\section*{The Kissinger relation: transformation at constant heating rate}

A film transforms from one phase into another, and $X$ denotes the transformed fraction, with $X=0$ at time $t=0$. The temperature $T$ is uniform over the film. From Problem 2 onwards it rises at a constant heating rate $h>0$,
\begin{equation}
T=T_0+ht .
\label{eq:ramp}
\end{equation}
Activation energies are molar and $R$ is the gas constant. The \emph{peak} is the maximum of the transformation rate $dX/dt$. Since $dX/dt=h\,dX/dT$, it is also the steepest point of the curve $X(T)$. A subscript $p$ marks values at the peak.

\subsection*{Problem 1. Avrami kinetics at a changing temperature}

Treat the film as an infinite plane. Nuclei of the new phase appear at independent, uniformly distributed positions. Each grows from zero size as a disc, and growth stops where two discs meet. The edges advance at the speed $v=v_0e^{-E/RT}$, which does not depend on the size of the disc. Find $X(t)$ for an arbitrary temperature history in two cases: (a) $N$ nuclei per unit area are present at $t=0$ and none form later; (b) none are present at first, and they form at the rate $I=I_0e^{-E/RT}$ per unit untransformed area, with the same $E$ as the growth speed.

\paragraph{Solution.}
Define the growth length $r(t)=\int_0^t v\,dt'$. A disc born at $t'$ has the unobstructed radius $r(t)-r(t')$ at time $t$. In case (b) we may let nuclei appear in the transformed area as well: such a fictitious disc grows at the same speed as the disc that contains it, so it stays inside and adds no area.

A given point is untransformed if no nucleus lies close enough to have reached it. The number of nuclei that do lie close enough has a Poisson distribution with some mean $A$. The probability that this number is zero is $e^{-A}$, and hence $X=1-e^{-A}$. In case (a), $A=\pi Nr^2$. In case (b), $I\,dt'=(I_0/v_0)\,dr'$ with $r'=r(t')$, so that
\begin{equation}
A=\pi\int_0^t I(t')\,[r(t)-r(t')]^2\,dt'
=\frac{\pi I_0}{v_0}\int_0^r (r-r')^2\,dr'
=\frac{\pi I_0}{3v_0}\,r^3 .
\end{equation}
Both results have the Avrami form
\begin{equation}
X=1-\exp(-\theta^n),\qquad
\theta=\int_0^t k\,dt',\qquad
k(T)=k_0e^{-E/RT}.
\label{eq:avrami}
\end{equation}
Case (a) has $n=2$ and $k=\sqrt{\pi N}\,v$. Case (b) has $n=3$ and $k=(\pi I_0/3v_0)^{1/3}v$. The whole temperature history enters through the single number $\theta$.

The following problems take Eq.~\eqref{eq:avrami} as their premise, with constants $k_0>0$, $E>0$ and $n\ge1$.

\subsection*{Problem 2. The temperature integral}

For the ramp \eqref{eq:ramp}, introduce the dimensionless quantities
\begin{equation}
x=\frac{E}{RT},\qquad
B=\frac{k_0E}{Rh},\qquad
K=\frac{k(T)RT^2}{hE}=B\,\frac{e^{-x}}{x^2}.
\label{eq:defs}
\end{equation}
Express $\theta$ through $K$ and a function of $x$ alone. Bound that function for large $x$, and bound the influence of the starting temperature.

\paragraph{Solution.}
With $dt=dT/h$ we have $\theta=\Theta(T)-\Theta(T_0)$, where $\Theta(T)=h^{-1}\int_0^T k\,dT'$. Substitute first $u=E/RT'$ and then $u=x+s$:
\begin{equation}
\Theta=B\int_x^\infty\frac{e^{-u}}{u^2}\,du=K\,g(x),\qquad
g(x)=\int_0^\infty\frac{e^{-s}\,ds}{(1+s/x)^2}.
\label{eq:g}
\end{equation}
In terms of the exponential integral $\mathrm{E}_2(x)=\int_1^\infty e^{-xu}u^{-2}\,du$, this function is $g=xe^x\mathrm{E}_2(x)$. Its integrand in Eq.~\eqref{eq:g} is positive, is smaller than $e^{-s}$, and grows with $x$. Therefore $0<g<1$, and $g$ increases with $x$.

For $z>0$, Taylor's theorem gives $1-2z<(1+z)^{-2}<1-2z+3z^2$. Put $z=s/x$, multiply by $e^{-s}$ and integrate, using $\int_0^\infty s^me^{-s}ds=m!$. The result is
\begin{equation}
1-\frac{2}{x}<g(x)<1-\frac{2}{x}+\frac{6}{x^2}.
\label{eq:gbounds}
\end{equation}
For $E\gg RT$, then, $\Theta\simeq K=kw/h$ with $w=RT^2/E$. The ramp accumulates as much of the integral as a hold at the current temperature would in the time $w/h$.

For the starting temperature, note that $\Theta e^{x}=B\int_0^\infty e^{-s}(x+s)^{-2}ds$ decreases with $x$. With $x_0=E/RT_0>x$ it follows that
\begin{equation}
\frac{\Theta(T_0)}{\Theta(T)}<e^{-(x_0-x)} .
\end{equation}
We take the ramp to start cold enough that $x_0-x\gg1$ throughout the transformation, and we drop $\Theta(T_0)$. This amounts to setting $T_0=0$ in the integral, and from here on
\begin{equation}
\theta=K\,g(x).
\label{eq:theta}
\end{equation}

\subsection*{Problem 3. The condition for the peak}

Without expanding in $1/x$, show that the transformation rate has a single maximum. Find $\theta$, $X$ and $K$ there as functions of $n$ and $x_p$.

\paragraph{Solution.}
Differentiating Eq.~\eqref{eq:avrami} with $d\theta/dT=k/h$ gives
\begin{equation}
\frac{dX}{dT}=\frac{nk}{h}\,\theta^{n-1}\exp(-\theta^n).
\label{eq:rate}
\end{equation}
The logarithmic derivative of this rate has one term from each of the three variable factors:
\begin{equation}
\frac{d}{dT}\ln\frac{dX}{dT}
=\frac{E}{RT^2}+\frac{(n-1)k}{h\theta}-\frac{nk}{h}\,\theta^{n-1}.
\end{equation}
By Eqs.~\eqref{eq:defs} and \eqref{eq:theta}, the first term is $E/RT^2=k/(hK)=g\,k/(h\theta)$. Taking out the common factor,
\begin{equation}
\frac{d}{dT}\ln\frac{dX}{dT}
=\frac{k}{h\theta}\,\bigl[\,n-1+g(x)-n\theta^n\,\bigr].
\label{eq:logder}
\end{equation}
As $T$ rises, $x$ falls, so the positive quantity $n-1+g$ decreases, while $n\theta^n$ increases from zero without bound. The bracket therefore changes sign once, from positive to negative, and the rate has a single maximum. Writing $g_p=g(x_p)$, we find there
\begin{equation}
\theta_p^{\,n}=1-\frac{1-g_p}{n}.
\label{eq:peak}
\end{equation}
Together with Eq.~\eqref{eq:theta}, this is an equation for $x_p$ at given $B$ and $n$. The transformed fraction and the value of $K$ at the peak follow:
\begin{equation}
X_p=1-\exp\!\left(-1+\frac{1-g_p}{n}\right),\qquad
K_p=\frac{1}{g_p}\left(1-\frac{1-g_p}{n}\right)^{1/n}.
\label{eq:XK}
\end{equation}

\subsection*{Problem 4. The Kissinger relation}

Let $E\gg RT_p$. (a) Show that to leading order the peak temperature and $X_p$ do not depend on $n$. (b) Solve the leading-order relation for the temperature. (c) Find the first corrections to $K_p$, $X_p$ and $T_p$.

\paragraph{Solution.}
(a) The right side of Eq.~\eqref{eq:peak} lies between $g_p$ and $1$ for $n\ge1$. Taking its $n$th root cannot lower it and leaves it below $1$, so $g_p\le\theta_p<1$. Divide by $g_p$ and use Eq.~\eqref{eq:gbounds}. For $x_p>2$,
\begin{equation}
1\le K_p<\frac{1}{g_p}<\frac{x_p}{x_p-2}.
\label{eq:squeeze}
\end{equation}
These bounds do not contain $n$, and they force $K_p\to1$ as $x_p\to\infty$. In the same limit $g_p\to1$ and $\theta_p\to1$. By the definition of $K$, to leading order in $RT_p/E$,
\begin{equation}
\boxed{\;k(T_p)=\frac{hE}{RT_p^2},\qquad X_p=1-\frac1e\;}
\label{eq:kissinger}
\end{equation}
The first equation is the Kissinger relation, and the second gives $X_p=0.632$. Neither involves $n$. The peak occurs when the reaction time $1/k$ has fallen to the time $w/h$ in which the ramp crosses the temperature interval $w=RT^2/E$. For $n=1$, Eq.~\eqref{eq:XK} gives $K_p=1$ at every $x_p$, so in that case the first equation holds without any expansion.

(b) Call the solution of the Kissinger relation $T_K$, and put $x_K=E/RT_K$. The condition $K=1$ reads $x_K^2e^{x_K}=B$, or $(x_K/2)\,e^{x_K/2}=\sqrt B/2$. With the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$,
\begin{equation}
x_K=2W\!\left(\tfrac12\sqrt B\right),\qquad T_K=\frac{E}{Rx_K}.
\label{eq:lambert}
\end{equation}

(c) Insert $1-g_p=2/x_p+O(x_p^{-2})$ into Eq.~\eqref{eq:XK}. The factor $1/g_p$ contributes $2/x_p$ to $\ln K_p$, and the $n$th root contributes $-2/(n^2x_p)$. Thus
\begin{equation}
\ln K_p=\frac{2}{x_p}\left(1-\frac1{n^2}\right)+O(x_p^{-2}),\qquad
X_p=1-\frac1e-\frac{2}{e\,n\,x_p}+O(x_p^{-2}).
\label{eq:first}
\end{equation}
For the temperature, subtract $\ln K=\ln B-x-2\ln x$ at $x_K$, where it vanishes, from its value at $x_p$:
\begin{equation}
\ln K_p=(x_K-x_p)+2\ln\frac{x_K}{x_p}.
\end{equation}
The second term on the right is smaller than the first by a factor of order $1/x_K$. Hence $x_K-x_p=\ln K_p$ to leading order, and $T_p/T_K=x_K/x_p$ gives
\begin{equation}
\frac{T_p-T_K}{T_K}=\frac{2}{x_K^2}\left(1-\frac1{n^2}\right)+O(x_K^{-3}).
\label{eq:shift}
\end{equation}
The exponent $n$ changes the rate constant at the peak in first order in $RT/E$, but it changes the peak temperature, in relative terms, in second order.

\subsection*{Problem 5. The activation energy from several ramps}

Identical films are heated at different rates. Show how $E$ follows from their peak temperatures without knowledge of $k_0$ or $n$, and find the error that the use of Eq.~\eqref{eq:kissinger} introduces.

\paragraph{Solution.}
The logarithm of the definition of $K$, taken at the peak, is
\begin{equation}
\ln\frac{h}{T_p^2}=\ln\frac{k_0R}{E}-\frac{E}{RT_p}-\ln K_p .
\label{eq:plot}
\end{equation}
With $K_p=1$, the graph of $\ln(h/T_p^2)$ against $1/T_p$ is a straight line of slope $-E/R$, whose intercept then gives $k_0$. Two ramps with rates $h_a$, $h_b$ and peak temperatures $T_a$, $T_b$ yield the estimate
\begin{equation}
E_{\mathrm{app}}=R\,\frac{\ln(h_b/T_b^2)-\ln(h_a/T_a^2)}{1/T_a-1/T_b}.
\label{eq:twopoint}
\end{equation}

To find the error, keep the last term of Eq.~\eqref{eq:plot}. At fixed $n$ it depends on $x_p$ alone. The integral in Eq.~\eqref{eq:g} is a smooth function of $1/x$ for $1/x\ge0$, so the expansion \eqref{eq:first} may be differentiated term by term. The local slope then corresponds to
\begin{equation}
\frac{E_{\mathrm{app}}}{E}=1+\frac{d\ln K_p}{dx_p}
=1-\frac{2}{x_p^2}\left(1-\frac1{n^2}\right)+O(x_p^{-3}).
\label{eq:bias}
\end{equation}
For $n>1$ and large $x_p$, the slope underestimates $E$ by a relative amount of second order in $RT_p/E$.

\subsection*{Problem 6. The exponent from the width of the peak}

Find the shape of the peak for $x_p\to\infty$, and show that its full width at half maximum determines $n$ once $E$ is known.

\paragraph{Solution.}
Measure the temperature from the peak by the variable
\begin{equation}
y=\frac{n\,(T-T_p)}{w_p},\qquad w_p=\frac{RT_p^2}{E}=\frac{T_p}{x_p}.
\end{equation}
Then $T/T_p=1+y/(nx_p)$. As $x_p\to\infty$ at fixed $y$, this ratio tends to $1$, while
\begin{equation}
x_p-x=x_p-\frac{x_p}{1+y/(nx_p)}\;\longrightarrow\;\frac yn .
\end{equation}
Now $K=K_p\,(T/T_p)^2e^{x_p-x}$, and both $K_p$ and $g$ tend to $1$. Therefore $K$, $\theta$ and $kw_p/h$ all tend to $e^{y/n}$. Equations \eqref{eq:avrami} and \eqref{eq:rate} become
\begin{equation}
X=1-\exp(-e^y),\qquad
\frac{dX}{dT}=\frac{n}{w_p}\,\exp(y-e^y).
\label{eq:shape}
\end{equation}
The maximum lies at $y=0$ and has the height $n/(e\,w_p)$. The rate is half as large where $y-e^y=-1-\ln2$. This equation has the roots $y_-=-1.461$ and $y_+=0.985$, so the peak extends further on its cold side than on its hot side. Its full width at half maximum is
\begin{equation}
\Delta T=C\,\frac{RT_p^2}{nE},\qquad C=y_+-y_-=2.446.
\label{eq:width}
\end{equation}
The displacement of the peak with heating rate gives $E$, and the width of a single peak then gives $n$.

\subsection*{Problem 7. From CoSi to CoSi$_2$ under the x-ray beam}

A CoSi film on silicon is heated from $T_0=300$~K at $h=3$~K/s. It converts by the reaction $\mathrm{CoSi}+\mathrm{Si}\to\mathrm{CoSi_2}$ while a CoSi$_2$ reflection is recorded by in situ x-ray diffraction. Assume that the integrated intensity of the reflection, divided by its final value, equals $X$. The peak is then the point where the intensity rises most steeply.

Describe the film by case (a) of Problem 1, with the following assumed parameters: $E=250$~kJ/mol, a density of nuclei $N=1/\ell^2$ with $\ell=1000$~nm, and a growth speed $v_{\mathrm{ref}}=50$~nm/s at $T_{\mathrm{ref}}=900$~K. All results below belong to this model film.

(a) Locate the peak by the Kissinger relation and check the premises. (b) Compare with the solution of Eq.~\eqref{eq:peak}, for $n=2$ and also for $n=1$ and $n=3$ with the same $k(T)$. (c) Treat the peak temperatures of the $n=2$ film at $h_a=0.3$~K/s and $h_b=30$~K/s, and its peak width at $3$~K/s, as readings, and recover $E$ and $n$. (d) From these readings, predict the time needed to reach $X_f=0.99$ in an isothermal anneal at $T_h=850$~K.

\paragraph{Solution.}
(a) The rate constant at the reference temperature is $\sqrt{\pi N}\,v_{\mathrm{ref}}=0.0886\,\mathrm{s^{-1}}$. Multiplying by $e^{E/RT_{\mathrm{ref}}}$ gives $k_0=2.86 \times 10^{13}\,\mathrm{s^{-1}}$, and so $\ln B=40.20$. Equation \eqref{eq:lambert} yields
\begin{equation}
x_K=33.19,\qquad T_K=905.8\ \mathrm{K}.
\end{equation}
At this temperature $w=27.3$~K, an interval that the ramp crosses in $9.10$~s. The rate constant is the reciprocal of this time, $k(T_K)=0.110\,\mathrm{s^{-1}}$. The expansion parameter is $1/x_K=0.030$, and the term dropped in Problem 2 is $\Theta(T_0)=8.3 \times 10^{-31}$, to be compared with $\theta\simeq1$ at the peak. Both are small, as the derivation requires.

(b) We solve Eqs.~\eqref{eq:theta} and \eqref{eq:peak} numerically, with $g$ from Eq.~\eqref{eq:g}. The width $\Delta T$ is found from the two temperatures at which the rate \eqref{eq:rate} has half its maximum value. The last column gives the leading-order width for comparison.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $T_p$ (K) & $K_p$ & $X_p$ & $\Delta T$ (K) & Eq.~\eqref{eq:width} (K)\\
\hline
1 & $905.8$ & $1.000$ & $0.611$ & $64.1$ & $66.8$\\
2 & $906.9$ & $1.044$ & $0.622$ & $31.9$ & $33.5$\\
3 & $907.2$ & $1.052$ & $0.625$ & $21.2$ & $22.3$\\
\hline
\end{tabular}
\end{center}

The three peak temperatures span $1.3$~K, whereas the width changes by a factor of $3.0$. For $n=2$ the peak lies $1.11$~K above $T_K$; the leading term of Eq.~\eqref{eq:shift} gives $1.23$~K. Each $X_p$ is below $1-1/e$, and for $n=2$ Eq.~\eqref{eq:first} gives $X_p=0.621$.

The temperature $T$ runs along the horizontal axis of the figure, which shows the rate \eqref{eq:rate} for $n=1$, $2$ and $3$ with the same $k(T)$ and $h=3$~K/s. The maximum lies at $T_K=905.8$~K for $n=1$ and only just above it for the other two exponents, while the width falls roughly as $1/n$ and the height grows. Each peak extends further on its cold side than on its hot side, as found in Problem 6.

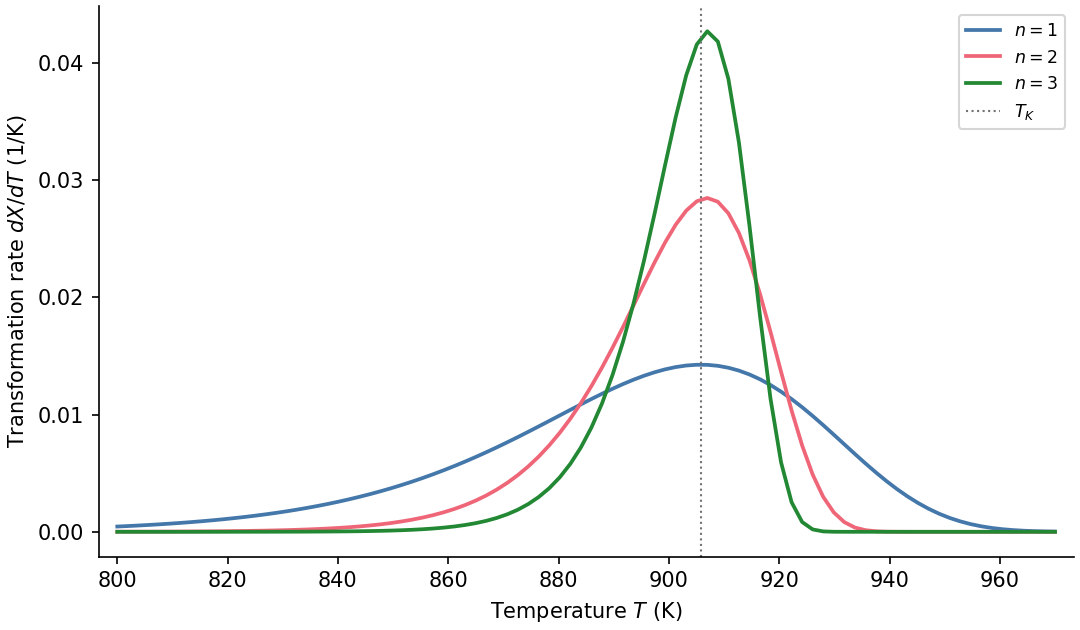

(c) The same numerical solution puts the peaks of the slow and the fast ramp at $T_a=851.0$~K and $T_b=970.5$~K. With the unrounded temperatures, Eq.~\eqref{eq:twopoint} gives
\begin{equation}
E_{\mathrm{app}}=249.7\ \mathrm{kJ/mol}.
\end{equation}
This is $0.12$\% below the assumed value, and Eq.~\eqref{eq:bias}, evaluated at the peak for $3$~K/s, predicts $0.14$\%. Solving Eq.~\eqref{eq:width} for the exponent, with $\Delta T=31.9$~K, gives
\begin{equation}
n_{\mathrm{app}}=\frac{C\,RT_p^2}{E_{\mathrm{app}}\,\Delta T}=2.10.
\end{equation}
The nearest integer is $2$, the exponent of the model.

(d) The Kissinger relation fixes the rate constant at the peak, and the Arrhenius law carries it to the annealing temperature:
\begin{equation}
k(T_h)\simeq\frac{hE_{\mathrm{app}}}{RT_p^2}
\exp\!\left[-\frac{E_{\mathrm{app}}}{R}\left(\frac1{T_h}-\frac1{T_p}\right)\right]
=0.0119\,\mathrm{s^{-1}}.
\end{equation}
At constant temperature $\theta=kt$, so with $n=2$ the required time is
\begin{equation}
t_f=\frac{[-\ln(1-X_f)]^{1/2}}{k(T_h)}=180\ \mathrm{s}.
\end{equation}
The model's own rate constant gives $173$~s. The ratio of the two times, $1.042$, agrees to within one per cent with the factor $K_p=1.044$ that the Kissinger relation replaces by $1$.

At $3$~K/s, the CoSi$_2$ reflection of the model film thus grows fastest at $906.9$~K, where it has reached the fraction $0.622$ of its final intensity. Equation \eqref{eq:kissinger}, without any use of $n$, gives $905.8$~K and $0.632$.